Linear life consumption and the separable damage rate

1. Statement

Let the ageing of a transistor be described by one damage variable D, and let S denote the stress, that is, the applied voltages and the temperature. The premises are these.

(P1) A fresh device has D = 0. It fails when D reaches a fixed level D_f.

(P2) The damage obeys dD/dt = G(D,S), with no further dependence on time or on earlier stress, and D is continuous when S changes.

(P3) For each S, the rate G is positive and continuous in D for 0 < D ≤ D_f, and 1/G is integrable at D = 0. The damage leaves zero as soon as a stress is applied.

Write t_f(S) for the life under the constant stress S. A stress sequence applies N constant stresses Sₖ for durations Δtₖ, and its last step ends at failure. Its life sum is

M = Σₖ Δtₖ/t_f(Sₖ).   (1)

The rule of linear life consumption (the Palmgren–Miner rule) is M = 1.

Theorem. Under (P1) to (P3) the following statements are equivalent.

(i) M = 1 for every stress sequence.

(ii) M = 1 for every sequence of two steps.

(iii) The rate is separable: G(D,S) = f(D) r(S) for 0 < D ≤ D_f, with positive f and r.

The function f need not be constant. A rate that is separable up to D_f is separable up to every lower level, so the rule at one failure level implies the rule at all lower ones. The rule therefore holds for every sequence and every failure level up to D_f if and only if the rate is separable up to D_f.

2. Proof of the theorem

By (P2) and (P3), a fresh device under constant stress reaches the damage D after the time

τ(D,S) = ∫₀^D dD′/G(D′,S).   (2)

This time is finite and strictly increasing in D, and t_f(S) = τ(D_f,S). The life fraction u(D,S) = τ(D,S)/t_f(S) thus rises from 0 to 1 as D goes from 0 to D_f.

Let dₖ be the damage at the end of step k, with d₀ = 0. Integrating dt = dD/G over that step gives Δtₖ = τ(dₖ,Sₖ) − τ(dₖ₋₁,Sₖ). Divide by t_f(Sₖ), add the steps and collect the terms that contain the same dₖ. The start of the first step contributes 0 and the end of the last step contributes 1, so that

M = 1 + Σₖ [u(dₖ,Sₖ) − u(dₖ,Sₖ₊₁)],   k = 1, …, N − 1.   (3)

Each change of stress adds to M the difference between the life fractions that the old and the new stress assign to the same damage.

From (iii) to (i). Put Φ(D) = ∫₀^D dD′/f(D′). Then τ = Φ(D)/r(S), and u = Φ(D)/Φ(D_f) is independent of S. Every bracket in (3) vanishes, whatever the shape of f.

From (i) to (ii). Sequences of two steps are among the sequences of (i).

From (ii) to (iii). Take any two stresses A and B and any level d between 0 and D_f. Applying A for the time τ(d,A) and then B until failure gives, by (3),

M_AB = 1 + u(d,A) − u(d,B).   (4)

Statement (ii) makes u(d,A) = u(d,B) for every d. By (2), ∂u/∂d = 1/[G(d,S) t_f(S)], so the product G(d,S) t_f(S) is the same function of d for all stresses. Call it f(d) and put r(S) = 1/t_f(S). Then G = f r, and continuity extends the equality to d = D_f. This completes the proof.

Two consequences follow. For a separable rate, Φ(D) = Σₖ r(Sₖ) Δtₖ at the end of any series of steps, so the damage does not depend on their order. For any rate that obeys the premises, (4) gives M_AB + M_BA = 2 when both orders switch at the same damage: an excess in one order is a deficit in the other.

3. Power-law damage

Let the damage under constant stress grow as D = D_f [t/t_f(S)]ⁿ, with a positive exponent n that may depend on S. With p = 1/n, the time (2) and the rate are

τ(D,S) = t_f(S) (D/D_f)^p,   G(D,S) = [D_f/(p t_f(S))] (D/D_f)^(1−p).   (5)

Statement. Put ρ = p_B/p_A. The rate (5) is separable for the stresses A and B if and only if ρ = 1. If the fraction λ of the life at A is spent before the switch to B, then

M_AB = 1 + λ − λ^ρ.   (6)

For ρ ≠ 1 the value farthest from 1 is

M* = 1 + (1 − 1/ρ) ρ^(1/(1−ρ)),   (7)

and M* − 1 = (ln ρ)/e to first order in ln ρ, where e is the base of natural logarithms.

Proof. The ratio G(D,A)/G(D,B) is proportional to D^(p_B − p_A), and it is independent of D precisely when the exponents agree. At the switch u(d,A) = (d/D_f)^(p_A) = λ and u(d,B) = λ^ρ, so (4) becomes (6). The function λ − λ^ρ vanishes at λ = 0 and λ = 1, and its second derivative has one sign between them. Its single extremum lies where ρ λ^(ρ−1) = 1, that is, at λ = ρ^(1/(1−ρ)). There λ^ρ = λ/ρ, which gives (7). As ρ tends to 1, this λ tends to 1/e, and 1 − 1/ρ equals ln ρ to first order.

4. The inverse problem

A model pMOSFET with a SiON gate dielectric is held at a fixed negative gate voltage, first at 85 °C (stress A) and then at 125 °C (stress B). Its damage D is the magnitude of the permanent part of the threshold-voltage shift. All readings are referred to one readout temperature, so that the switch does not itself change D. The failure level is D_f = 40 mV.

It is assumed that D obeys (P1) to (P3) and that at each temperature the power law (5) holds from zero to D_f. The two exponents and the two lives are unknown. The following readings are made for the exercise, and everything inferred from them belongs to the model. Times t count from the start of the stress, and times s count from the switch, which takes place at t₂.

Stress A, t₁ = 100 s: D₁ = 4.38 mV
Stress A, t₂ = 10000 s: D₂ = 12.0 mV
Stress B, s₃ = 3000 s: D₃ = 16.6 mV
Stress B, s₄ = 100000 s: D₄ = 34.3 mV

The errors εᵢ of the four values ln Dᵢ are taken to be independent, with zero mean and the standard deviation σ = 0.01, rounding included. The times are taken to be free of error. Each of the two temperatures has an independent standard deviation of 1 K. Errors are propagated to first order, and ± denotes one standard deviation.

The problem is to find the two exponents, to decide whether they allow linear life consumption, and, if they do, to find the common exponent, the acceleration factor, the activation energy and the two lives, each with its error.

5. The two exponents

Statement. Put L = ln(D₂/D₁), L₃ = ln(D₃/D₂) and L₄ = ln(D₄/D₂), with L > 0 and 0 < L₃ < L₄. Then

p_A = ln(t₂/t₁)/L,   (8)

and p_B is the root p of

[exp(pL₄) − 1]/[exp(pL₃) − 1] = s₄/s₃.   (9)

A positive root exists if and only if s₄/s₃ > L₄/L₃, and it is unique.

Proof. The first two readings lie on the constant-stress curve, so (5) gives t₂/t₁ = (D₂/D₁)^(p_A), which is (8). After the switch the device starts from D₂, and it reaches D after the time

s = τ(D,B) − τ(D₂,B) = τ(D₂,B) [(D/D₂)^(p_B) − 1].   (10)

The quotient of (10) for the last two readings is (9).

Let H be the logarithm of the left side of (9), and define

wⱼ = 1/[1 − exp(−pLⱼ)] for j = 3, 4,   K = w₄L₄ − w₃L₃.

Differentiation gives ∂H/∂p = K = [φ(pL₄) − φ(pL₃)]/p, where φ(z) = z/[1 − exp(−z)]. The derivative of φ is exp(−z)[exp(z) − 1 − z]/[1 − exp(−z)]², which is positive for z > 0. Hence K > 0, and the left side of (9) increases strictly with p. It tends to L₄/L₃ as p tends to zero and grows without bound for large p, so it takes each value above L₄/L₃ once.

The readings give L = 1.008, L₃ = 0.3245 and L₄ = 1.050. Since s₄/s₃ = 33.3 exceeds L₄/L₃ = 3.24, the root exists. The results are p_A = 4.57 and p_B = 4.48, with w₃ = 1.305, w₄ = 1.009 and K = 0.636 at the root.

6. Errors of the exponents and the test of separability

Statement. The errors of the readings change the exponents by

δ ln p_A = (ε₁ − ε₂)/L,
δ ln p_B = [(w₄ − w₃)ε₂ + w₃ε₃ − w₄ε₄]/K.   (11)

With ε = (ε₁, ε₂, ε₃, ε₄), their ratio changes by δ ln ρ = g·ε, where

g = (−1/L, 1/L + (w₄ − w₃)/K, w₃/K, −w₄/K).   (12)

The standard deviation of ln ρ is σ|g|.

Proof. The errors of the three logarithms are δL = ε₂ − ε₁, δL₃ = ε₃ − ε₂ and δL₄ = ε₄ − ε₂. Equation (8) gives δ ln p_A = −δL/L. The right side of (9) is fixed, so δH = K δp + p(w₄ δL₄ − w₃ δL₃) = 0, and solving for δp/p gives the second line of (11). The second line minus the first is g·ε. The variances of independent terms add, which gives σ²|g|². The reading D₂ enters both exponents, and (12) accounts for this by combining its two contributions before they are squared.

Since n = 1/p, the relative errors of n and p have the same size. The exponents are

n_A = 0.219 ± 0.003,   n_B = 0.223 ± 0.006.

The sensitivity vector is g = (−0.992, 0.527, 2.05, −1.59), so the third reading has the largest weight in the test. The result is

ln ρ = -0.020 ± 0.028.

This differs from zero by less than one standard deviation, and the readings are consistent with a separable rate.

The same result bounds the life sum. Two standard deviations on either side of ln ρ span the range from ρ = 0.926 to ρ = 1.037. At fixed λ the sum (6) increases with ρ, so its bounds are the values of (7) at the two ends. For ρ in this range, every sequence of A followed by B fails with M between 0.972 and 1.013.

7. Parameters of the separable model

Now impose ρ = 1, which leaves three parameters for four readings. Define the acceleration factor a = r(B)/r(A) = t_f(A)/t_f(B). Assume also the Arrhenius form r ∝ exp(−E/(k_B T)), where T is the absolute temperature, k_B the Boltzmann constant and E the activation energy of the rate.

Statement. To first order, the least-squares fit replaces each reading Dᵢ by Dᵢ exp(ηᵢ), with

η = −g (ln ρ)/|g|².   (13)

Let L, L₄ and Λ = ln(D_f/D₂) be formed from these corrected readings. Then

p = ln(t₂/t₁)/L,   a = (t₂/s₄)[exp(pL₄) − 1],
t_f(A) = t₂ exp(pΛ),   t_f(B) = t_f(A)/a,
E = k_B (ln a)/(1/T_A − 1/T_B).   (14)

Proof. Four readings lie on a curve of the separable model when they give ρ = 1. To first order this requires ln ρ + g·η = 0. The four logarithms have equal variances, so the fit is the solution with the smallest |η|². By the Cauchy–Schwarz inequality that solution is parallel to g, which gives (13). The formula for p is (8). Separability gives τ(D₂,B) = τ(D₂,A)/a = t₂/a, and inserting this in (10) for the fourth reading gives a. Equation (5) at the second reading gives t_f(A). The logarithm of the Arrhenius ratio gives E.

The four corrections are -0.25 %, 0.13 %, 0.52 % and -0.40 %, each smaller than σ in magnitude. The corrected third reading does not appear in (14), and the fitted curve reproduces it to better than one part in a thousand.

8. Errors of the parameters

Statement. Let a quantity q, computed from (14), respond to changes εᵢ of the logarithms of the readings inserted there as δ ln q = h·ε. If the true rate is separable, the fitted q has the relative standard deviation

σ_q = σ √(|h|² − (h·g)²/|g|²).   (15)

The vectors h for n, a and the two lives are

h_n = (−1/L, 1/L, 0, 0),
h_a = w₄p (L₄/L, −1 − L₄/L, 0, 1),
h_A = p (Λ/L, −1 − Λ/L, 0, 0),
h_B = h_A − h_a.   (16)

Here w₄ is formed from the common p and the corrected L₄. The vector g keeps its value from section 6, since its change affects the propagated errors in second order.

Proof. If the true ρ is 1, the value of ln ρ found from the readings is g·ε. By (13) the corrected readings then have the errors ε − g(g·ε)/|g|². The error of ln q is therefore [h − g(h·g)/|g|²]·ε, and the squared length of the bracket is the expression under the root in (15). Differentiating (14) gives

δ ln a = w₄p (δL₄ + L₄ δ ln p),
δ ln t_f(A) = p (δΛ + Λ δ ln p).

Inserting δ ln p = (ε₁ − ε₂)/L, δL₄ = ε₄ − ε₂ and δΛ = −ε₂ gives h_a and h_A. The other two vectors follow from n = 1/p and t_f(B) = t_f(A)/a.

The inferred parameters, with the errors that come from the readings, are

n = 0.220 ± 0.003, corresponding to p = 4.55,
a = 11.5 ± 1.1,
E = 0.751 eV ± 0.030 eV,
t_f(A) = 2.38 × 10⁶ s ± 11 %,
t_f(B) = 2.07 × 10⁵ s ± 4.1 %.

The error of E is k_B σ_a/(1/T_A − 1/T_B). The relative error of the life at A is more than twice that of the life at B. The vector h_A contains Λ/L = 1.19, the ratio of the extrapolated to the observed logarithmic range of damage at A. In h_B the first two components of h_a offset most of those of h_A.

The time τ(D,S) of the fitted model is plotted against D for 85 °C (A) and 125 °C (B), with the readings at B placed at their equivalent constant-stress times s + t₂/a. On logarithmic axes the separable fit gives two parallel lines of slope p = 4.55, a factor a = 11.5 apart, which end at the two lives at D_f = 40 mV. The last reading at B lies close to failure, whereas the line for A is extrapolated from D₂ = 12.0 mV.

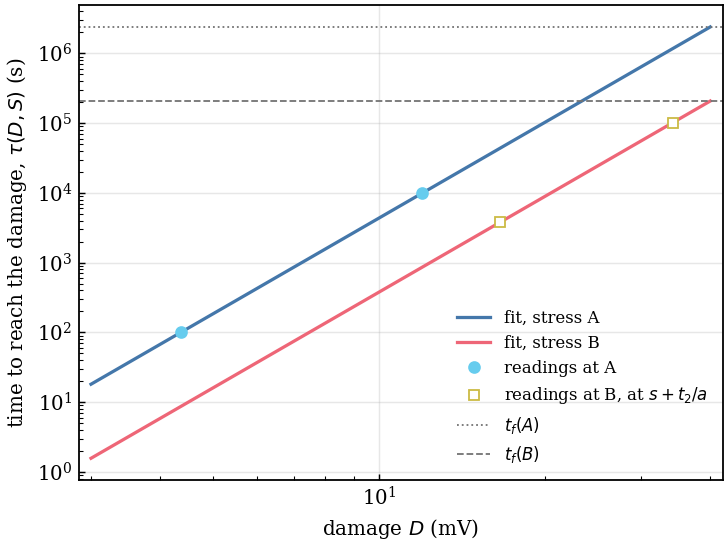

The temperatures enter (14) through E alone, with

δE/E = (δT_A/T_A² − δT_B/T_B²)/(1/T_A − 1/T_B).

Their errors contribute 0.027 eV, and addition in quadrature gives E = 0.75 eV ± 0.04 eV.

A calibration error that multiplies all readings by the same factor makes the four εᵢ equal. The components of g, h_n and h_a each add to zero, while those of h_A and h_B each add to −p. Such an error leaves ρ, n, a and E unchanged and multiplies both lives by 1 − pεᵢ, to first order.

9. Life under a new sequence

Let a fresh device of the fitted model spend Δt_A = 10⁶ s at 85 °C and then run at 125 °C until it fails. By the theorem, the second step lasts

Δt_B = t_f(B)(1 − λ) = t_f(B) − Δt_A/a,   λ = Δt_A/t_f(A).   (17)

Differentiating the second form gives its sensitivity vector, h = [t_f(B) h_B + (Δt_A/a) h_a]/Δt_B, which carries the correlation between t_f(B) and a into (15). The result, with the error that comes from the readings alone, is Δt_B = 1.20 × 10⁵ s ± 10 %.

At the switch the device has spent 42 % of its life, while its damage D_f λⁿ = 33.0 mV is 83 % of the failure level. The quantity that accumulates linearly is Φ(D) ∝ D^p. The factor f ∝ D^(1−p) falls by a factor of 1500 between the first and the last corrected reading, and the life sum is nevertheless 1.

10. Range of validity

The theorem rests on (P1) to (P3): one damage variable, a positive rate, and no memory of earlier stress other than D itself. The inferred parameters rest in addition on the power law (5) and on the error model of section 4, and E rests on the Arrhenius form.

The power-law premise is needed for the test of section 6, because the run visits damage below D₂ at stress A and damage above D₂ at stress B. To see this, suppose that the whole record were known, with the slope v(D) = dD/dt at each level. Choose r(A) = 1, and let r(B) be the slope just after the switch divided by the slope just before it. Put f = v below D₂ and f = v/r(B) above it. This f is continuous, and the separable rate f r reproduces the record whether or not the true rate is separable.

A run with a single switch therefore cannot test separability without an assumed form. By (4) and the theorem, the rate is separable for A and B if and only if the ratio τ(D,A)/τ(D,B) is the same at every level up to D_f, that is, if the two constant-stress curves of D against ln t coincide after a shift along the ln t axis. That shift is ln a.